## The rotated nitride cell and its misfit on c-plane sapphire

### The problem

**Lecturer:** A wurtzite nitride film grows with its $c$ axis normal to the basal face ($c$ plane) of a sapphire substrate at $T_g$ = 1050 °C and is then cooled to $T_0$ = 25 °C. The film is a model of GaN, and a model of AlN serves for comparison at $T_0$. The sapphire lattice constants are compiled values, which we take to hold at $T_0$. The other data are assumed parameters, so the misfits and strains that follow belong to the models.

| Quantity | Value | Origin |
|---|---|---|
| Sapphire lattice constant $a_s$ | 4.7589 Å | compiled (Lallet 2009) |
| Sapphire lattice constant $c_s$ | 12.991 Å | compiled (Lallet 2009) |
| In-plane lattice constant $a_f$, GaN model | 3.19 Å | assumed |
| In-plane lattice constant $a_f$, AlN model | 3.11 Å | assumed |
| In-plane expansion coefficient $\alpha_f$, GaN model | 5.5 ppm/K | assumed |
| In-plane expansion coefficient $\alpha_s$, substrate | 7.5 ppm/K | assumed |

We work from five premises.

1. The substrate has the corundum structure, space group $R\bar3c$. Its hexagonal axes $\mathbf a_1$ and $\mathbf a_2$ have length $a_s$ and enclose $120^\circ$, and $\mathbf c$ is normal to both. The rhombohedral lattice has the further translations $\tfrac23\mathbf a_1+\tfrac13\mathbf a_2+\tfrac13\mathbf c$ and $\tfrac13\mathbf a_1+\tfrac23\mathbf a_2+\tfrac23\mathbf c$. Each aluminium atom lies on the threefold axis through the origin or on a lattice translate of that axis.
2. The first metal layer of the unstrained film is a triangular net of spacing $a_f$.
3. The orientation is set by a registry rule. The film net may be rotated and uniformly stretched or compressed in the plane until each of its sites lies above an aluminium position projected on the $c$ plane. Of the arrangements that achieve this, the film takes the orientation of the one with the smallest magnitude of strain.
4. The expansion coefficients, defined by $\alpha=a^{-1}\,da/dT$, are constant between $T_0$ and $T_g$.
5. At $T_g$ the film relaxes to zero mean strain and keeps its orientation. During cooling it neither slips nor cracks, and the substrate stays flat and contracts freely.

Find (a) the projected aluminium net and the orientation of the film, (b) the misfit at $T_0$ for both models, with and without rotation, (c) the misfit of the GaN model at $T_g$, (d) the distance over which the relaxed film falls one row out of step with the substrate, and (e) the strain of the film after cooling.

### (a) The net and the orientation

**Student:** I can do the misfit without part (a). Both cells are hexagonal, so I divide one lattice constant by the other:

$$f_{\mathrm{cell}}=\frac{a_f}{a_s}-1=\frac{3.19\ \text{Å}}{4.7589\ \text{Å}}-1=-33.0\,\%.$$

What is wrong with that?

**Lecturer:** It compares the film with the translations of the substrate, and so presupposes one film cell on each substrate cell, with parallel axes. Premise 3 refers to the projected aluminium positions, and there are more of those than there are cell corners. Put the $x$ axis along $\mathbf a_1$:

$$\mathbf a_1=a_s\,(1,\,0),\qquad \mathbf a_2=a_s\left(-\tfrac12,\,\tfrac{\sqrt3}{2}\right).$$

Now project the two further translations on the plane by dropping their parts along $\mathbf c$.

**Student:** I get

$$\mathbf b_1=\frac{2\mathbf a_1+\mathbf a_2}{3}=a_s\left(\tfrac12,\,\tfrac{\sqrt3}{6}\right),\qquad \mathbf b_2=\frac{\mathbf a_1+2\mathbf a_2}{3}=a_s\left(0,\,\tfrac{1}{\sqrt3}\right).$$

The squared length of $\mathbf b_1$ is $a_s^2(\tfrac14+\tfrac1{12})=a_s^2/3$, and that of $\mathbf b_2$ is the same. The angle $\theta$ between $\mathbf b_1$ and $\mathbf a_1$ obeys $\tan\theta=1/\sqrt3$, so $\theta=30^\circ$. The vector $\mathbf b_2$ points along $y$, another $60^\circ$ further on. But two short vectors do not yet show that the whole projection is a triangular net.

**Lecturer:** Invert the relations:

$$\mathbf a_1=2\mathbf b_1-\mathbf b_2,\qquad \mathbf a_2=2\mathbf b_2-\mathbf b_1.$$

The projection of any lattice translation is therefore an integer combination $m\mathbf b_1+n\mathbf b_2$. Conversely, each such combination is the projection of a lattice translation, because $\mathbf b_1$ and $\mathbf b_2$ are. By premise 1 the aluminium atoms lie on the translates of one axis, and translation symmetry puts aluminium on each of them. The projected aluminium positions thus form a triangular net of spacing

$$d=\frac{a_s}{\sqrt3}=\frac{4.7589\ \text{Å}}{\sqrt3}=2.7476\ \text{Å},$$

turned by $30^\circ$ from the hexagonal axes. Its cell has the area $\tfrac{\sqrt3}{2}d^2$, one third of the area $\tfrac{\sqrt3}{2}a_s^2$, so each substrate cell contains three net points.

**Student:** Then why is $d$ not the lattice constant of sapphire?

**Lecturer:** Because $\mathbf b_1$ is not a translation of the crystal. The translation in premise 1 that projects on $\mathbf b_1$ also rises by $c_s/3$ = 4.330 Å. The length $d$ is a spacing of the projection, and premise 3 is stated for the projection, without regard to heights.

**Student:** I still do not see why the film has to turn. The cell corners are net points too, so my unrotated film also satisfies the rule once I stretch it far enough.

**Lecturer:** It does, so we must list the arrangements and compare their strains. Put one film site on a net point. A neighbouring site must lie on another net point, so the nearest-neighbour vector of the strained film is some $m\mathbf b_1+n\mathbf b_2$. This condition is also sufficient: the net is unchanged by a rotation through $60^\circ$, so the second basis vector of the film is then a net vector as well. With $\mathbf b_1\cdot\mathbf b_2=d^2/2$,

$$|m\mathbf b_1+n\mathbf b_2|^2=Nd^2,\qquad N=m^2+mn+n^2.$$

Which positive values can $N$ take?

**Student:** I can write $4N=(2m+n)^2+3n^2$. For $N=1$ the solutions are $\pm\mathbf b_1$, $\pm\mathbf b_2$ and $\pm(\mathbf b_2-\mathbf b_1)$. For $N=2$ the square $(2m+n)^2$ would have to be 8 when $n=0$, or 5 when $n=\pm1$, and larger $|n|$ overshoots, so there is no solution. For $N=3$ I find $\pm(2\mathbf b_1-\mathbf b_2)$, $\pm(2\mathbf b_2-\mathbf b_1)$ and $\pm(\mathbf b_1+\mathbf b_2)$. Those are $\pm\mathbf a_1$, $\pm\mathbf a_2$ and $\pm(\mathbf a_1+\mathbf a_2)$, so my unrotated film is the case $N=3$.

**Lecturer:** And the rotated film is the case $N=1$. Define the strain as the change of length divided by the unstrained length of the film, positive in tension. With $x=a_f/d$, arrangement $N$ requires

$$\varepsilon_N=\frac{\sqrt N\,d-a_f}{a_f}=\frac{\sqrt N}{x}-1.$$

At $T_0$ we have $x$ = 1.161 for the GaN model and $x$ = 1.132 for the AlN model, both between 1 and $\sqrt3$. In that range $\varepsilon_1$ is negative, while $\varepsilon_3$ is positive and each larger $N$ needs still more tension. The choice lies between $N=1$ and $N=3$, and $N=1$ has the smaller magnitude of strain when

$$1-\frac1x<\frac{\sqrt3}{x}-1,\qquad\text{that is,}\qquad x<\frac{1+\sqrt3}{2}=1.366.$$

Both models meet this condition. Their nearest-neighbour vectors lie along the six shortest net vectors, at $30^\circ$ plus multiples of $60^\circ$ from $\mathbf a_1$.

**Student:** How do I write that with direction indices?

**Lecturer:** Let $\mathbf a_3=-\mathbf a_1-\mathbf a_2$, and let $[uvtw]$ denote the direction of $u\mathbf a_1+v\mathbf a_2+t\mathbf a_3+w\mathbf c$, each crystal being indexed on its own axes. Since $3\mathbf a_1=2\mathbf a_1-\mathbf a_2-\mathbf a_3$, a cell edge has the direction $[2\bar1\bar10]$. Since $3\mathbf b_1=\mathbf a_1-\mathbf a_3$, the net vector has the direction $[10\bar10]$. The cell edge of the film lies along the net vector of the substrate, so

$$\mathbf c_f\parallel\mathbf c_s,\qquad [2\bar1\bar10]_f\parallel[10\bar10]_s.$$

### (b) The misfit at the reference temperature

**Lecturer:** We define the misfit as the unstrained film spacing minus the substrate spacing with which it is aligned, divided by that substrate spacing. For the rotated film the substrate spacing is $d$, and

$$f=\frac{a_f-d}{d}=\sqrt3\,\frac{a_f}{a_s}-1.$$

**Student:** For the GaN model that gives

$$f=\frac{3.19\ \text{Å}}{2.7476\ \text{Å}}-1=+16.1\,\%.$$

The sign has changed. How can turning a film make it too large when it was too small?

**Lecturer:** The film spacing is the same in both comparisons, but the length it is compared with has changed from $a_s$ to $a_s/\sqrt3$. Your $a_f$ lies between the two. The two misfits are related by $1+f=\sqrt3\,(1+f_{\mathrm{cell}})$.

**Student:** Then a film in registry is compressed by 16.1 %.

**Lecturer:** The misfit has the substrate spacing in its denominator, and the strain has the film spacing there. Since $x=1+f$, the strain needed for registry is

$$\varepsilon_1=\frac{d}{a_f}-1=-\frac{f}{1+f}.$$

In the same way $\varepsilon_3=-f_{\mathrm{cell}}/(1+f_{\mathrm{cell}})$. The values at $T_0$ are these:

| Quantity | GaN model | AlN model |
|---|---|---|
| Misfit without rotation, $f_{\mathrm{cell}}$ | -33.0 % | -34.6 % |
| Misfit with rotation, $f$ | +16.1 % | +13.2 % |
| Strain for registry without rotation, $\varepsilon_3$ | +49.2 % | +53.0 % |
| Strain for registry with rotation, $\varepsilon_1$ | -13.9 % | -11.7 % |

Without rotation the magnitude of the misfit is about one third in both models. The rotation reduces it to less than half of that value.

**Student:** I can beat your result without any rotation. Lay three film cells on two substrate cells. For the GaN model the mismatch is

$$\frac{3a_f}{2a_s}-1=\frac{3\times3.19\ \text{Å}}{2\times4.7589\ \text{Å}}-1=0.55\,\%.$$

Why is that not the misfit?

**Lecturer:** It is the mismatch of a larger coincidence cell, so count how many film sites it puts on the net. After the small compression your sites lie at $\tfrac23(i\mathbf a_1+j\mathbf a_2)$, with integers $i$ and $j$. In the basis of the net this is

$$\frac{4i-2j}{3}\,\mathbf b_1+\frac{4j-2i}{3}\,\mathbf b_2.$$

Both numerators differ from $i+j$ by a multiple of 3. A site is therefore on the net when $i+j$ is divisible by 3, and off it otherwise. Two sites in every three miss the net, so your arrangement does not satisfy premise 3.

**Student:** Then the rotation follows from the rule, and you have not compared any interface energies.

**Lecturer:** Correct. We have proved that site-by-site alignment with the projected aluminium net, at least strain, gives the $30^\circ$ rotation and the misfit $\sqrt3\,a_f/a_s-1$ for films with $1<x<(1+\sqrt3)/2$. The alignment itself is the premise.

How far are our two models from the point where the rule would choose the unrotated film? The plot shows $|\varepsilon_N|=|\sqrt N/x-1|$ against $x=a_f/d$ for $N=1$ and $N=3$: as $x$ grows, the rotated film needs more compression and the unrotated film less tension. The curves cross at $x$ = 1.366, and at $T_0$ both the AlN model ($x$ = 1.132) and the GaN model ($x$ = 1.161) lie well to the left of the crossing, where the rotated film has the smaller magnitude of strain.

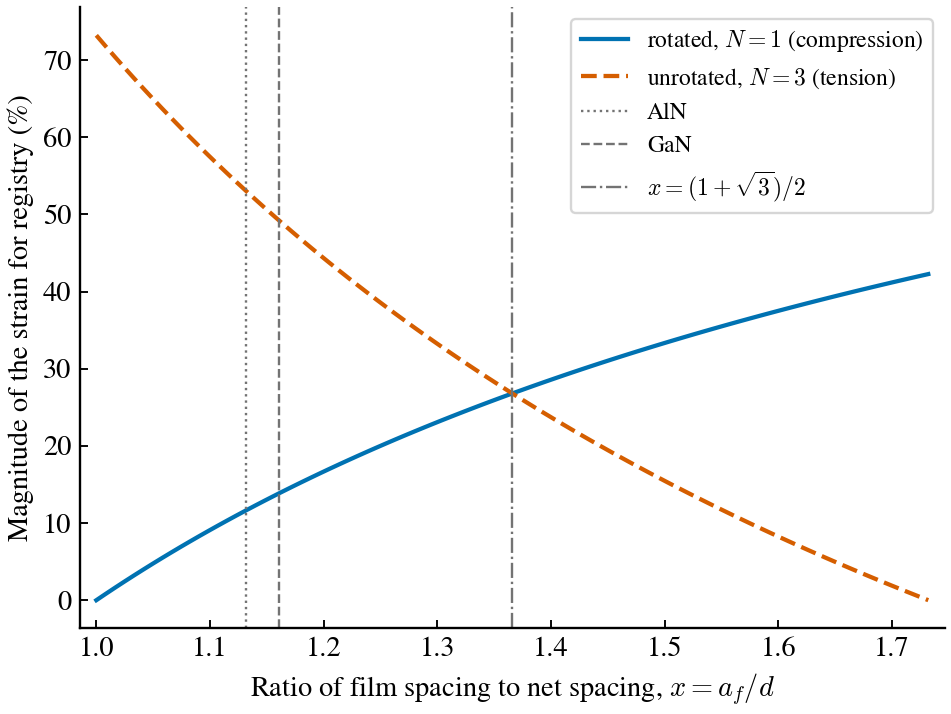

### (c) The misfit at the growth temperature

**Student:** Before we heat anything, I object to the assumed coefficients. There are compiled values: 3.17 ppm/K for GaN along $c$ (Ioffe Institute), and 3.3 ppm/K for the polycrystal mean of Al₂O₃ at 200 K (Kaye and Laby). Why not use those?

**Lecturer:** Ask which component enters the misfit. Thermal expansion is a symmetric second-rank tensor. With a threefold or sixfold axis along $c$, that axis is a principal direction and the other two lie in the plane. Turning an in-plane principal direction by $120^\circ$ gives another with the same coefficient, and these two span the plane. The expansion is therefore isotropic in the plane, with one coefficient, and symmetry leaves the coefficient along $c$ independent of it.

The misfit contains in-plane lengths. Your GaN value is the other component. Your Al₂O₃ value is an average over directions, which does not separate the two components, and it refers to a temperature below our whole interval. Neither determines the coefficient we need.

**Student:** Could the angle change on heating?

**Lecturer:** Isotropic expansion multiplies $\mathbf a_1$ and $\mathbf a_2$ by the same factor. The vectors $\mathbf b_1$ and $\mathbf b_2$ are fixed combinations of them, so the angle stays $30^\circ$ and $d=a_s/\sqrt3$ holds at each temperature. For the lengths, integrate $da/a=\alpha\,dT$ with constant $\alpha$:

$$a(T_g)=a(T_0)\,e^{\alpha\Delta T},\qquad \Delta T=T_g-T_0=1025\ \text{K}.$$

**Student:** The exponents are

$$\alpha_f\Delta T=5.5\ \text{ppm/K}\times1025\ \text{K}=0.564\,\%,$$

$$\alpha_s\Delta T=7.5\ \text{ppm/K}\times1025\ \text{K}=0.769\,\%.$$

At $T_g$ this gives $a_f$ = 3.2080 Å, $a_s$ = 4.7956 Å and $d$ = 2.7688 Å. The misfit at the growth temperature is

$$f_g=\frac{3.2080\ \text{Å}}{2.7688\ \text{Å}}-1=15.87\,\%.$$

**Lecturer:** Then $x=1+f_g$ is still between 1 and $(1+\sqrt3)/2$, so the rule selects the rotated orientation at $T_g$ too. Write $f_0$ = 16.10 % for the misfit at $T_0$. Dividing the two expansion laws gives the general formula

$$1+f_g=(1+f_0)\,e^{\eta},\qquad \eta=(\alpha_f-\alpha_s)\,\Delta T=-0.205\,\%.$$

The misfit falls on heating because the model substrate, whose net is the smaller one, expands faster than the film.

**Student:** But $f_g-f_0$ is -0.238 percentage points, and I expected the change to equal $\eta$. Where does the rest come from?

**Lecturer:** From the prefactor:

$$f_g-f_0=(1+f_0)(e^\eta-1)=(1+f_0)\left(\eta+\tfrac12\eta^2+\dots\right).$$

To first order in $\eta$ the change is $(1+f_0)\,\eta$. Your expectation also sets $1+f_0$ equal to 1, whereas here it is 1.161.

### (d) The relaxed film

**Student:** Premise 5 says that the film relaxes. Once it has its own lattice constant it has left the registry, so what does $f_g$ still describe?

**Lecturer:** It gives the rate at which the two parallel nets run out of step. Consider the rows of sites parallel to $\mathbf b_1$. In a triangular net adjacent rows are $\sqrt3/2$ times the spacing apart, so at $T_g$

$$h_f=\frac{\sqrt3}{2}\,a_f=2.7782\ \text{Å},\qquad h_s=\frac{\sqrt3}{2}\,d=\frac{a_s}{2}=2.3978\ \text{Å},$$

and $h_f/h_s=1+f_g$. A length $L$ measured across the rows contains $L/h_s$ rows of the substrate net and $L/h_f$ rows of the film. Let $D$ be the length in which the substrate gains one row:

$$\frac{D}{h_s}-\frac{D}{h_f}=1.$$

Multiplying by $h_f$ gives $Df_g=h_f$, so

$$D=\frac{h_f}{f_g}=\frac{2.7782\ \text{Å}}{0.1587}=17.5\ \text{Å}=1.75\ \text{nm}.$$

On average there is one unmatched substrate row in each such length. By symmetry the same holds for the other two families of rows.

**Student:** That length holds $1/f_g$ = 6.30 film rows. A row count has to be an integer.

**Lecturer:** It is an integer in each segment between unmatched rows, and $1/f_g$ is the mean over the segments. A segment with $k$ film rows on $k+1$ substrate rows has the strain

$$\varepsilon^{(k)}=\frac{(k+1)\,h_s}{k\,h_f}-1=\frac{k+1}{k\,(1+f_g)}-1.$$

Six rows on seven gives +0.69 %, and seven on eight gives -1.36 %. The signs are opposite, so a mixture can have zero mean strain. If a fraction $p$ of the segments is of the second kind, the mean segment holds $6+p$ film rows and $7+p$ substrate rows. Zero mean strain requires

$$(6+p)\,h_f=(7+p)\,h_s,\qquad\text{so}\qquad p=\frac1{f_g}-6=0.30.$$

The mean segment length of that mixture is $(6+p)\,h_f=h_f/f_g$, which is $D$.

### (e) The strain after cooling

**Student:** After all this I expect the strain at $T_0$ to contain the factor $\sqrt3$ as well.

**Lecturer:** Follow the lengths. At $T_g$ the mean spacing of the film is its unstrained value $a_f(T_g)$. Without slip the number of film rows on a given piece of substrate is fixed, so the film shrinks by the same factor as the substrate. Its mean spacing at $T_0$ is

$$a_\parallel=a_f(T_g)\,e^{-\alpha_s\Delta T}=a_f(T_0)\,e^{\eta}=3.1835\ \text{Å}.$$

Its unstrained spacing at that temperature is $a_f(T_0)$ = 3.19 Å. The mean in-plane strain is therefore

$$\varepsilon_{\mathrm{th}}=\frac{a_\parallel}{a_f(T_0)}-1=e^{\eta}-1=-0.205\,\%,$$

a compression. In terms of the two misfits,

$$\varepsilon_{\mathrm{th}}=\frac{1+f_g}{1+f_0}-1.$$

The factor $\sqrt3$ stands in both $1+f_g$ and $1+f_0$, and it cancels. The rotation fixes how many unmatched rows the relaxed film needs. The strain that it acquires afterwards is fixed by the difference of the expansion coefficients and the temperature interval.

**Student:** Both results still rest on assumed numbers. How much of each survives if I change them?

**Lecturer:** Vary them in the formulas. If the two expansion coefficients are equal, then $\eta=0$, the misfit at $T_g$ is 16.10 %, and the strain after cooling vanishes. If their difference is twice the assumed one, the misfit at $T_g$ is 15.63 % and the strain is -0.409 %. Across that range the misfit changes by less than a twentieth of its value, while the strain runs from zero to about twice our result.

For the lattice constant the dependence is the other way round. Raising $a_f$ by $\delta a_f$ = 0.01 Å raises the misfit at $T_0$ by $\sqrt3\,\delta a_f/a_s$, or 0.36 percentage points, which exceeds the magnitude of the whole thermal shift. It leaves $\varepsilon_{\mathrm{th}}$ unchanged, because $\eta$ does not contain $a_f$.

**Student:** Then my answers are these.

- (a) The projected aluminium net is triangular, with spacing $a_s/\sqrt3$ = 2.748 Å at $T_0$. The film cell is turned by $30^\circ$ from the sapphire cell.
- (b) The misfit is $\sqrt3\,a_f/a_s-1$ in place of $a_f/a_s-1$. It is +16.1 % in place of -33.0 % for the GaN model, and +13.2 % in place of -34.6 % for the AlN model.
- (c) At 1050 °C the GaN model has a misfit of +15.9 %.
- (d) The relaxed film falls one row out of step with the substrate every 1.75 nm on average.
- (e) After cooling to 25 °C its mean in-plane strain is -0.205 %.